Development delay from a surface-inhibited layer: inferring the layer from development times

The model

Consider a model of a positive-tone phenolic resist, flood-exposed at 248 nm, whose surface has taken up amine. We assume that the amine neutralises photoacid near the surface, so that the top of the film is less deprotected and dissolves more slowly. A planar development front leaves the surface z = 0 at time t = 0. Its speed at depth z is taken to be

R(z) = Rb[1 − (1 − r)exp(−z/d)], with 0 < r ≤ 1.  (1)

Here Rb is the bulk rate, r is the ratio of surface rate to bulk rate, and d is the inhibition depth.

The time to clear a thickness L is the integral of dz/R from 0 to L. Substituting w = exp(z/d) turns the integrand into (d/Rb) dw/(w − 1 + r), which gives

t(L) = L/Rb + (d/Rb) ln{[1 − (1 − r)exp(−L/d)]/r}.  (2)

The same formula gives the arrival time at any depth. Split it as t(z) = z/Rb + D − g(z), where

D = (d/Rb) ln(1/r),  (3)

g(z) = −(d/Rb) ln[1 − (1 − r)exp(−z/d)].  (4)

The gap g falls from D at the surface to zero at large depth. A film with L ≫ d therefore clears later than an uninhibited one by the delay D.

The data

These arrival times were made for the exercise and rounded as measurements would be:

Reading 1: depth 20 nm, time 2.34 s
Reading 2: depth 300 nm, time 9.70 s
Reading 3: depth 600 nm (film cleared), time 17.18 s
Reading 4: depth 60 nm, time 3.63 s

Each time has an independent error of standard deviation σ = 0.02 s, and the depths are taken as error-free. We infer Rb, d and r from readings 1 to 3 and keep reading 4 as a check.

Step 1: bulk rate and delay

Suppose that g can be dropped at the two deep readings. They then lie on a straight line, with

Rb = (z₃ − z₂)/(t₃ − t₂) = 40.1 nm/s,

D = (z₃t₂ − z₂t₃)/(z₃ − z₂) = 2.22 s.

By (3), this fixes the product d ln(1/r) and leaves its two factors open.

Step 2: depth and strength of the inhibition

The shallow reading lies below that line by g₁ = z₁/Rb + D − t₁ = 0.38 s. Define x = ln(1/r), so that d = RbD/x. With a = g₁/D = 0.171 and b = z₁/(RbD) = 0.225, equation (4) becomes

f(x) = exp(−ax) + exp(−bx) − exp[−(1 + b)x] − 1 = 0.  (5)

For 0 < a < 1 there is one positive root. It exists because f(0) = 0, f′(0) = 1 − a > 0, and f tends to −1 at large x. It is unique because the terms, ordered by decay constant, change sign twice: Descartes' rule for exponential sums then allows at most two real roots, and x = 0 is one of them.

Solving numerically gives x = 3.46, so the model's parameters are

d = 25.8 nm and r = 0.032.

The surface rate is rRb = 1.3 nm/s. These values give g(z₂) = 5.4 × 10⁻⁶ s, below a thousandth of σ, and g(z₃) is smaller still. This justifies dropping both in step 1.

Over what depth does the delay build up? The plot shows the arrival time (2) for Rb = 40.1 nm/s, d = 25.8 nm and r = 0.032: it climbs steeply away from the uninhibited line z/Rb and, within a few d, joins the parallel line through the two deep readings, which lies D = 2.22 s later. The gap below that line, which alone separates d from r, is 0.38 s at reading 1 but only 0.06 s at the depth of reading 4, which was not used in the inference.

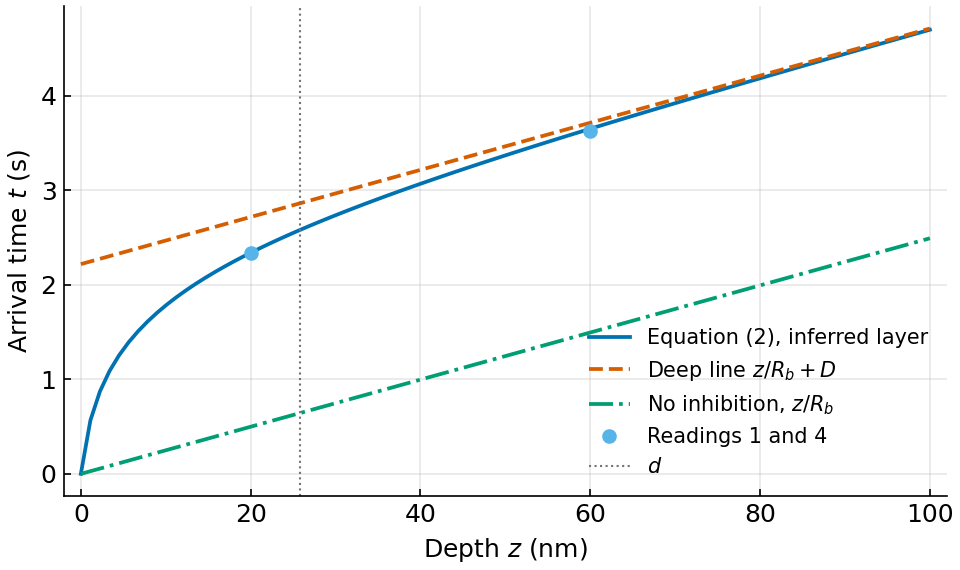

Step 3: random errors

All errors are carried to first order. Differentiating the formulas of step 1 and adding the independent contributions in quadrature gives

σ(Rb)/Rb = √2 σ/(t₃ − t₂) = 0.38 %,

σ(D) = σ√(z₂² + z₃²)/(z₃ − z₂) = 0.045 s.

For d and r, differentiate (2) at fixed depth:

∂t/∂ln Rb = −t,
∂t/∂ln d = t − z/R(z),
∂t/∂ln r = −d[1 − exp(−z/d)]/R(z).

Evaluated at readings 1 to 3, these triples form the rows of a matrix J. Time errors δt and relative parameter errors δp = (δln Rb, δln d, δln r) obey δt = J δp. Hence δp = Kδt with K = J⁻¹, and the covariance matrix of δp is σ²KKᵀ. An error of +σ in a single time has these effects:

In t₁: d changes by -2.8 %, r by -9.6 %
In t₂: d changes by 5.3 %, r by 11.3 %
In t₃: d changes by -2.6 %, r by -5.1 %

The quadrature sums are 6.6 % for d and 16 % for r. The larger error in r follows from (3):

δln r = x(δln d − δln Rb − δD/D).

A relative error in d thus enters r multiplied by x. The two errors have a correlation coefficient of 0.97: a deeper, weaker inhibition trades against a shallower, stronger one at nearly the same delay.

For z ≫ d the last two entries of a row tend to the constants D and −d/Rb. With three deep readings, two columns of J would become proportional and J singular. Even placing the shallow reading at 60 nm instead of 20 nm would raise the error in d to 21 %.

Step 4: the check

Equation (2) predicts 3.65 s for reading 4. Let j be the row of derivatives at that depth. The error of the residual, reading minus prediction, is δt₄ − jKδt, with standard deviation σ√(1 + |jK|²) = 0.034 s. The residual itself is −0.022 s, within one standard deviation, so the reading is consistent with (1).

Step 5: a clock offset

Suppose the clock starts 0.1 s before development does. Every time then grows by this amount, which leaves Rb and g₁ unchanged and adds directly to D. Adding this offset to the data and solving (5) again changes d by −0.33 % and r by −15 %. For these data, the offset is therefore read mainly as a change in r.